## Critical gap for cavitation between hydrophobic facets: a two-cell model

Two parallel circular facets of radius $a$ face each other at a distance $D$ in a liquid. The gap can hold liquid or vapour. For a contact angle with $\cos\theta<0$, vapour filling the gap has the lower grand potential when

$$D<D_c=\frac{-2\gamma\cos\theta}{\Delta p+2\gamma/a}. \tag{1}$$

Two cells, each holding liquid or vapour, suffice to derive this threshold.

### Premises and conventions

- The temperature $T$ and the chemical potential are fixed, so the stable state has the lowest grand potential $\Omega$.
- The liquid is degassed: the gas phase in the gap is the vapour of the liquid alone. The overpressure is $\Delta p=p_\mathrm{liquid}-p_\mathrm{vapour}\ge 0$.
- The liquid–vapour tension is $\gamma$. The angle $\theta$ is measured through the liquid, and Young's law reads $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$.
- Every liquid–vapour edge is a straight wall perpendicular to the facets. Liquid surrounds the gap. Line tension, gravity and direct forces between the facets are left out of the model.

All values of $\Omega$ are counted from the state in which the gap is full of liquid. Replacing liquid by vapour over a facet area $A$ then contributes three terms:

- The volume $AD$ changes from pressure $p_\mathrm{liquid}$ to $p_\mathrm{vapour}$, which costs $\Delta p\,AD$.
- Two solid areas $A$ change from wet to dry, which contributes $2(\gamma_{SV}-\gamma_{SL})A=2\gamma A\cos\theta$, a gain for $\cos\theta<0$.
- An edge of perimeter $P$ costs $\gamma PD$.

Hence

$$\Omega=A\,(\Delta p\,D+2\gamma\cos\theta)+\gamma PD. \tag{2}$$

### Two cells, four levels

Divide the gap into an inner cylinder of radius $fa$, with $0<f<1$, and the ring around it. Let $n_1$ (inner cell) and $n_2$ (ring) equal 1 for vapour and 0 for liquid. The vapour area is $A=\pi a^2[f^2n_1+(1-f^2)n_2]$. The inner wall exists if the two cells differ, and the outer wall exists if the ring holds vapour, so $P=2\pi a[f(n_1-n_2)^2+n_2]$.

Take $E=2\pi\gamma Da$ as the unit of energy and define the drive

$$s=\frac{a(-2\gamma\cos\theta-\Delta p\,D)}{2\gamma D}=\frac{-a\cos\theta}{D}-\frac{a\,\Delta p}{2\gamma}. \tag{3}$$

Equation (2) becomes

$$\frac{\Omega}{E}=-s\left[f^2n_1+(1-f^2)n_2\right]+f(n_1-n_2)^2+n_2. \tag{4}$$

The four levels are

| State | $(n_1,n_2)$ | $\Omega/E$ |
|---|---|---|
| liquid | (0,0) | $0$ |
| vapour core | (1,0) | $f(1-sf)$ |
| vapour ring | (0,1) | $(1+f)\,[1-s(1-f)]$ |
| vapour | (1,1) | $1-s$ |

**For $s<1$** the last three levels are positive, because $sf<1$ and $s(1-f)<1$. Liquid is the ground state.

**For $s>1$** the vapour level is negative. The mixed levels lie above it by

$$f(1-sf)-(1-s)=(1-f)\,[s(1+f)-1]>0,$$
$$(1+f)[1-s(1-f)]-(1-s)=f+sf^2>0.$$

Vapour is the ground state.

The change occurs at $s=1$ for every $f$, so the position of the inner wall does not affect it. By (3), $s$ falls as $D$ grows, since $-\cos\theta>0$. Therefore $s>1$ means $D<D_c$, and solving $s=1$ for $D$ gives (1).

### Numbers

Consider a model pair of hydrophobically coated metal facets, one on a particle and one on a contact pad, in a degassed rinse liquid. The radius is 500 nm, the overpressure 100 kPa and the temperature 298 K. The assumed tension is 0.07 N/m and the assumed contact angle is 110°. All results below belong to this model.

Equation (1) gives $D_c$ = 126 nm. With $f=1/2$, the levels $\Omega/E$ on either side of the threshold and at it, counted from the liquid level, are

| $D$ (nm) | $s$ | core | ring | vapour |
|---|---|---|---|---|
| 100 | 1.35 | 0.162 | 0.485 | −0.353 |
| 126 | 1 | 0.250 | 0.750 | 0 |
| 150 | 0.783 | 0.304 | 0.913 | 0.217 |

The vapour level changes sign as the gap widens through $D_c$, and the ground state changes from vapour to liquid.

### Comparison with the general statement

The two-cell model admits two wall positions. Now let the vapour occupy any region of the facet, with any number of pieces or holes, still bounded by perpendicular walls. Equation (2) reads

$$\Omega=\gamma D\left(P-\frac{2}{a}\,sA\right).$$

The isoperimetric inequality states $4\pi A\le P^2$. Since $A\le\pi a^2$, it follows that $A\le aP/2$, and so

$$\Omega\ge\frac{2\gamma D}{a}(1-s)A. \tag{5}$$

For $s\le1$ the right side is at least zero, the value for liquid. For $s>1$ it is at least $2\pi\gamma Da(1-s)$, the value for the completely vapour-filled gap. The general problem thus has the same two ground states and the same threshold as the four-level model.

The levels between them do depend on the cells. For a concentric vapour cylinder of continuous radius $r=\rho a$,

$$\frac{\Omega}{E}=\rho-s\rho^2 .$$

At $s=1$ this has its maximum, $1/4$, at $\rho=1/2$. The two-cell model with $f=1/2$ has its core level at the same height. If one cell changes at a time, the lower route from liquid to vapour at $D_c$ passes through this level, and the barrier is

$$\Omega_b=\frac{\pi\gamma D_c a}{2}.$$

Here it equals 6.93 × 10⁻¹⁵ J, or 1.68 × 10⁶ $k_BT$. Equation (1) ranks the two filled states; it does not state how fast one turns into the other.

For $s>1$ the two descriptions of the barrier separate. The continuous family has its maximum where $\rho s=1/2$, and the height there, $\rho/2$, stays positive for every finite $s$. The core level $f(1-sf)$ reaches the liquid level at $s=1/f$. The two-cell model is therefore exact for the threshold under the stated premises, while its barrier at $s=1$ agrees with the continuous one if $f=1/2$.

### The size limit

For $\Delta p>0$, the reciprocal of (1) separates the two costs of the vapour:

$$\frac1{D_c}=\frac1{D_\infty}+\frac1{D_a},\qquad D_\infty=\frac{-2\gamma\cos\theta}{\Delta p},\qquad D_a=-a\cos\theta. \tag{6}$$

$D_\infty$ comes from the work against the overpressure, and $D_a$ from the edge. Both terms are positive, so $D_c$ is smaller than either length. In particular $D_c<-a\cos\theta$: a small facet has a range bounded by its own radius, however small the overpressure. The two terms are equal at $a=2\gamma/\Delta p$, which is 1.40 µm in the model.

The critical gap $D_c$ is compared with its two upper bounds, $D_a$ and $D_\infty$, over a range of facet radii, with the overpressure fixed at 100 kPa, the tension at 0.07 N/m and the contact angle at 110°. For small facets $D_c$ follows $D_a$, and for large ones it levels off towards $D_\infty$. Where the two bounds cross, $D_c$ is half of either.

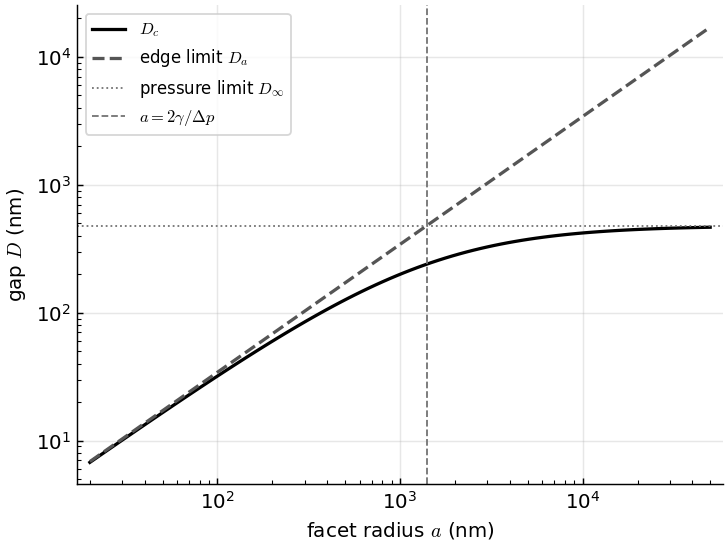

| $a$ (nm) | $D_a$ (nm) | $D_c$ (nm) |
|---|---|---|
| 50 | 17.1 | 16.5 |
| 500 | 171 | 126 |
| 5000 | 1710 | 374 |

For unbounded radius the threshold tends to $D_\infty$ = 479 nm.

The condition can also be read as a least facet radius for a given gap $D<D_\infty$. Rearranging $s>1$ gives

$$a>a_{\min}=\frac{2\gamma D}{-2\gamma\cos\theta-\Delta p\,D}.$$

At $D$ = 150 nm this is 639 nm. The facets of radius 500 nm fall below it, in agreement with the liquid ground state in the last row of the table of levels.